# Contact time of viscoelastic lines above pull-in

## Statement

Two neighbouring lines of a soft imprint resist grating enclose a liquid-filled gap of initial width $d$. Each line responds to pressure as a Kelvin–Voigt element with stiffness per wall area $k$ and retardation time $\tau$. The liquid has surface tension $\gamma$ and contact angle $\theta$, with $\cos\theta>0$. Define

$$
L=\frac{4\gamma\cos\theta}{k d^{2}},\qquad \varepsilon=L-\frac14 .
$$

If $\varepsilon>0$ and the capillary load starts at $t=0$ on straight lines at rest, the lines touch at

$$
\boxed{\,t_c=\frac{\tau}{\sqrt{\varepsilon}}\arctan\frac{1}{2\sqrt{\varepsilon}}\,}
$$

If $0<L\le 1/4$, they do not touch at any finite time. If $\varepsilon>0$ but the liquid is gone at a time $t_w<t_c$, the lines do not touch and the gap reopens. Drying faster than $t_c$ therefore prevents collapse even above the static pull-in threshold $L=1/4$.

## Premises and conventions

1. The facing walls stay plane and parallel. Each moves towards the other by the same displacement $x(t)$, so the gap width is $d-2x$.
2. A pressure difference $p$ across a line obeys $p=k\,(x+\tau\,\dot x)$. The stiffness $k$ has the unit of pressure per length. Inertia is omitted.
3. The outer sides of the pair are at ambient pressure. The liquid covers the full facing walls while the load acts, and surplus liquid leaves along the trench without a pressure drop.
4. Gravity and the direct pull of the contact lines on the walls are omitted. Adhesion forces other than the capillary pressure are omitted too.
5. The quantities $\gamma$, $\theta$, $k$ and $\tau$ are constant. The initial condition is $x(0)=0$.

Contact means that the gap width reaches zero.

## Equation of motion

Between parallel walls a distance $d-2x$ apart, the meniscus is a circular arc of radius $(d-2x)/(2\cos\theta)$. By the Young–Laplace law the liquid pressure lies below ambient by

$$
p=\frac{2\gamma\cos\theta}{d-2x}.
$$

This difference pushes each line inwards. The force balance per wall area is

$$
k\,(x+\tau\dot x)=\frac{2\gamma\cos\theta}{d-2x}.
$$

Introduce the relative gap $g=1-2x/d$, which starts at $g(0)=1$ and is zero at contact. Then $x=d(1-g)/2$ and $\dot x=-d\,\dot g/2$. Multiplication of the balance by $2/(kd)$ gives

$$
1-g-\tau\dot g=\frac{L}{g},
$$

or, after rearrangement,

$$
\tau\,\frac{dg}{dt}=-\frac{g^{2}-g+L}{g}. \tag{1}
$$

A stationary gap requires $g(1-g)=L$. The left side has its maximum $1/4$ at $g=1/2$, so a stationary gap exists for $0<L\le1/4$ and none exists for $L>1/4$. This is the pull-in threshold.

For $0<L\le1/4$ the larger stationary gap is $g_+=\tfrac12\left(1+\sqrt{1-4L}\right)$, which lies between $1/2$ and 1. The right side of (1) is smooth for $g>0$, so solutions are unique there. A solution that starts at $g=1>g_+$ cannot reach the stationary solution $g_+$ in finite time. It stays above $g_+$, and the lines do not touch.

From here on $L>1/4$, and $\omega=\sqrt{\varepsilon}$ is a positive pure number.

## First derivation: integration over the gap

**Step 1: the gap serves as the independent variable.** Completing the square gives

$$
g^{2}-g+L=\left(g-\tfrac12\right)^2+\omega^{2}>0 .
$$

By (1), $g$ falls strictly with time as long as it is positive. Time is therefore a function of the gap, and separation of variables gives the time at which the relative gap has fallen to $g$:

$$
\frac{t(g)}{\tau}=\int_g^1\frac{q\,dq}{q^{2}-q+L}. \tag{2}
$$

The integrand is bounded on $0\le q\le1$ because its denominator is at least $\omega^2$. The time to contact is therefore finite, although the closing speed in (1) diverges as $g\to0$.

**Step 2: the numerator is split.** With $q=(q-\tfrac12)+\tfrac12$, an antiderivative of the integrand is

$$
\frac12\ln\left(q^{2}-q+L\right)+\frac{1}{2\omega}\arctan\frac{2q-1}{2\omega}.
$$

The first term comes from $q-\tfrac12$, which is half the derivative of the denominator. The second comes from the constant $\tfrac12$ over the completed square. Hence

$$
\frac{t(g)}{\tau}=\frac12\ln\frac{L}{g^{2}-g+L}+\frac{1}{2\omega}\left[\arctan\frac{1}{2\omega}-\arctan\frac{2g-1}{2\omega}\right]. \tag{3}
$$

**Step 3: the gap closes.** At $g=0$ the quadratic equals $L$, the same value as at $g=1$, so the logarithm vanishes. The arctangent is odd, so the bracket becomes $2\arctan[1/(2\omega)]$. Therefore

$$
\frac{t_c}{\tau}=\frac{1}{\omega}\arctan\frac{1}{2\omega},
$$

which is the stated result with $\omega=\sqrt\varepsilon$. ∎

## Second derivation: a linear equation in a stretched time

This route replaces the nonlinear equation by a linear one and finds contact as a zero of its solution. It evaluates no integral over the gap.

**Step 1: stretched time.** While $g>0$, define an increasing variable $s$ by

$$
\frac{dt}{ds}=\tau g,\qquad s=0\ \text{at}\ t=0 .
$$

A prime denotes $d/ds$. Equation (1) becomes the Riccati equation

$$
g'=-g^{2}+g-L. \tag{4}
$$

**Step 2: linearisation.** Let $y=e^{t/\tau}$. The definition of $s$ gives $y'=gy$. A second differentiation with (4) gives

$$
y''=(g'+g^{2})\,y=(g-L)\,y=y'-Ly .
$$

Thus $y$ obeys

$$
y''-y'+Ly=0,\qquad y(0)=1,\quad y'(0)=1. \tag{5}
$$

The second initial value follows from $g(0)=1$.

**Step 3: solution.** The characteristic roots of (5) are $\tfrac12\pm i\omega$, since $L-\tfrac14=\omega^2$. The initial values select

$$
y(s)=e^{s/2}\left(\cos\omega s+\frac{1}{2\omega}\sin\omega s\right).
$$

Let $\varphi=\arctan[1/(2\omega)]$, so that $0<\varphi<\pi/2$ and $\tan\varphi=1/(2\omega)$. The solution takes the form

$$
y(s)=e^{s/2}\,\frac{\cos(\omega s-\varphi)}{\cos\varphi}.
$$

Its derivative is

$$
y'(s)=\frac{e^{s/2}}{\cos\varphi}\left[\tfrac12\cos(\omega s-\varphi)-\omega\sin(\omega s-\varphi)\right].
$$

Substitution of $\tfrac12=\omega\tan\varphi$ and the sine difference formula give

$$
y'(s)=\frac{\omega\,e^{s/2}}{\cos^{2}\varphi}\,\sin(2\varphi-\omega s). \tag{6}
$$

**Step 4: contact.** Since $g=y'/y$, contact is the first zero of $y'$, provided that $y$ is positive up to that point. By (6), and because $0<2\varphi<\pi$, the derivative is positive for $0\le\omega s<2\varphi$ and vanishes at

$$
s_c=\frac{2\varphi}{\omega}.
$$

On this interval $\omega s-\varphi$ runs from $-\varphi$ to $\varphi$, where the cosine is positive. Hence $y>0$ throughout, and $s_c$ marks the first contact.

**Step 5: return to physical time.** At $s_c$ the two cosines in $y$ cancel:

$$
y(s_c)=e^{s_c/2}=e^{\varphi/\omega}.
$$

Since $y=e^{t/\tau}$, the contact time is

$$
t_c=\tau\ln y(s_c)=\frac{\tau\varphi}{\omega}=\frac{\tau}{\sqrt\varepsilon}\arctan\frac{1}{2\sqrt\varepsilon}. 
$$

∎

## What each route assumes

Both routes start from (1) and therefore share premises 1 to 5. They are independent as solutions of the equation of motion, not as tests of its physical premises.

**The first route** requires that time does not appear explicitly in the equation of motion, so that the variables separate. It also requires that the gap falls monotonically, which $L>1/4$ guarantees. The inverse-gap form of the load enters through the integrand. If the load term $L/g$ is replaced by a continuous function $f(g)$ with $f(g)>1-g$ for $0<g\le1$, the same separation gives

$$
\frac{t_c}{\tau}=\int_0^1\frac{dg}{f(g)-1+g},
$$

whenever this integral converges.

**The second route** requires a positive gap before contact, so that $s$ increases with $t$. It uses the linear spring and the inverse-gap load together, because this combination makes the right side of (4) quadratic in $g$. Constant $L$ then gives (5) constant coefficients. The condition $L>1/4$ makes the characteristic roots complex and brings about the zero of $y'$ used in Step 4.

## Consequences

### Removal of the liquid before contact

Suppose that the load acts until $t_w<t_c$ and is then zero. Let $g_w>0$ be the relative gap at $t_w$. The force balance reduces to $x+\tau\dot x=0$, so that for $t\ge t_w$

$$
g(t)=1-(1-g_w)\,e^{-(t-t_w)/\tau}.
$$

The gap increases towards its initial width, and contact is avoided.

The load need not be constant before removal. Let the load ratio be a piecewise continuous function $\Lambda(t)$ with $0\le\Lambda(t)\le L$ and $\Lambda=0$ after $t_w$. Then

$$
\tau\dot g=1-g-\frac{\Lambda(t)}{g}\ \ge\ 1-g-\frac{L}{g}.
$$

By the comparison theorem for scalar first-order equations, the gap is at least as wide as under the constant load $L$. The condition $t_w<t_c(L)$ remains sufficient to prevent contact.

### Largest load ratio for a given drying time

For each $q>0$ the integrand in (2) falls as $L$ rises, so $t_c$ decreases strictly with $L$. It tends to infinity as $L\to1/4$ from above and to zero as $L\to\infty$. Each drying time $t_w$ therefore defines one limiting load ratio $L_{\max}>1/4$ through $t_c(L_{\max})=t_w$. A constant load with $L<L_{\max}$ that ends at $t_w$ causes no contact. Shorter drying raises $L_{\max}$.

At fixed $\tau$, the corresponding limiting stiffness is

$$
k_{\min}=\frac{4\gamma\cos\theta}{L_{\max}d^{2}},
$$

and lines with $k>k_{\min}$ stay apart.

### Limits and a simple bound

The identity $\arctan(1/z)=\pi/2-\arctan z$ for $z>0$ turns the result into

$$
\frac{t_c}{\tau}=\frac{\pi}{2\sqrt\varepsilon}-\frac{\arctan(2\sqrt\varepsilon)}{\sqrt\varepsilon}.
$$

Since $0<\arctan z<z$ for $z>0$,

$$
\frac{\pi}{2\sqrt\varepsilon}-2<\frac{t_c}{\tau}<\frac{\pi}{2\sqrt\varepsilon}.
$$

The contact time thus diverges as $\varepsilon^{-1/2}$ at the threshold. A drying time no longer than $\tau[\pi/(2\sqrt\varepsilon)-2]$ is sufficient to prevent contact when this bound is positive.

For $L\to\infty$ the leading form is $t_c\to\tau/(2L)$, or

$$
t_c\to\frac{k\tau d^{2}}{8\gamma\cos\theta}.
$$

The stiffness then enters through the product $k\tau$, which is the viscous resistance per wall area.

## Worked example

A model resist grating has a gap of 50 nm after solvent cleaning. The model uses an assumed surface tension of 0.022 N/m, an assumed $\cos\theta$ of 0.95, an assumed stiffness per wall area of 1.1 × 10¹⁴ N/m³ and an assumed retardation time of 0.2 s. All results below belong to this model.

The load ratio is $L=$ 0.304, and its excess over the threshold is $\varepsilon=$ 0.0540. The lines lack a stationary gap and touch after 0.977 s if the liquid remains. The simple lower bound for this time is 0.952 s.

If the liquid is removed after 0.5 s, the gap has narrowed to 29.2 nm and then reopens. If it remains for 2 s, the lines touch before it is gone.

The limiting values for these two drying times, and for liquid that stays indefinitely, follow from $t_c(L_{\max})=t_w$ at the same $\tau$, $\gamma$, $\theta$ and $d$:

| Drying time | Limiting load ratio | Limiting stiffness (N/m³) |
|---|---:|---:|
| 0.5 s | 0.389 | 8.61 × 10¹³ |
| 2 s | 0.267 | 1.25 × 10¹⁴ |
| unlimited | 1/4 | 1.34 × 10¹⁴ |

The assumed stiffness lies above the limit for the shorter drying time and below the limit for the longer one. The same grating therefore survives the faster drying and collapses in the slower drying.

The condition $t_c(L_{\max})=t_w$, which fixes the limiting load ratios, can be read from the contact time plotted against $L$ at fixed $\tau=$ 0.2 s. The curve meets the horizontal lines for drying in 0.5 s and 2 s at $L_{\max}=$ 0.389 and 0.267. The load ratio of the model grating lies between these crossings, so its contact time falls between the two drying times.

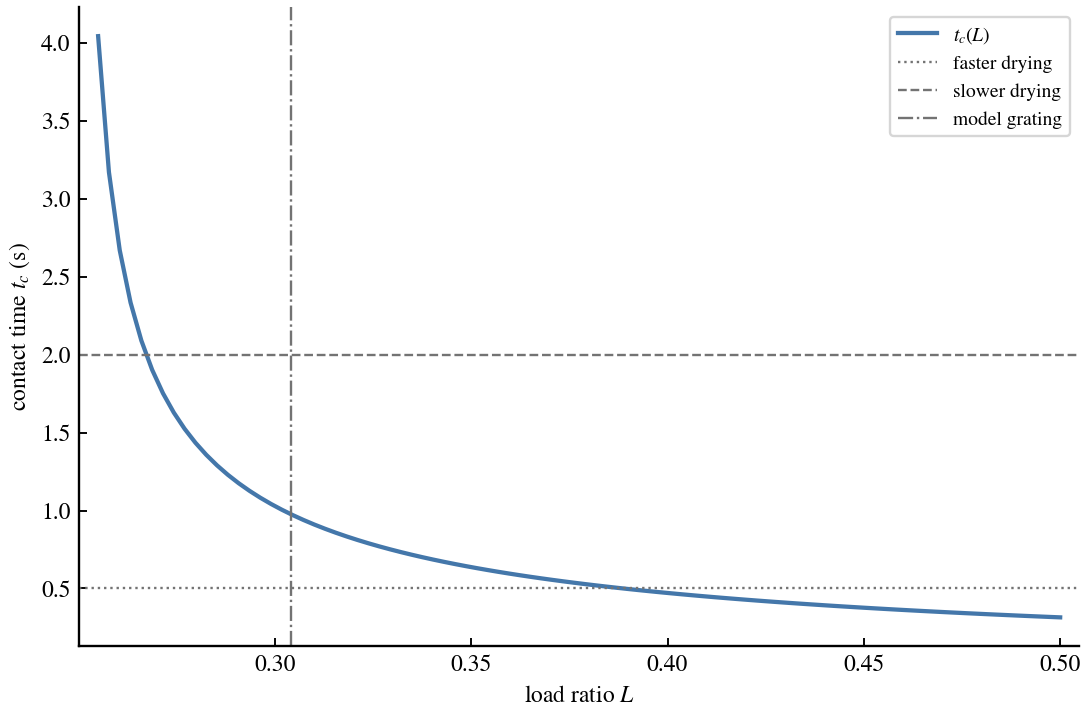

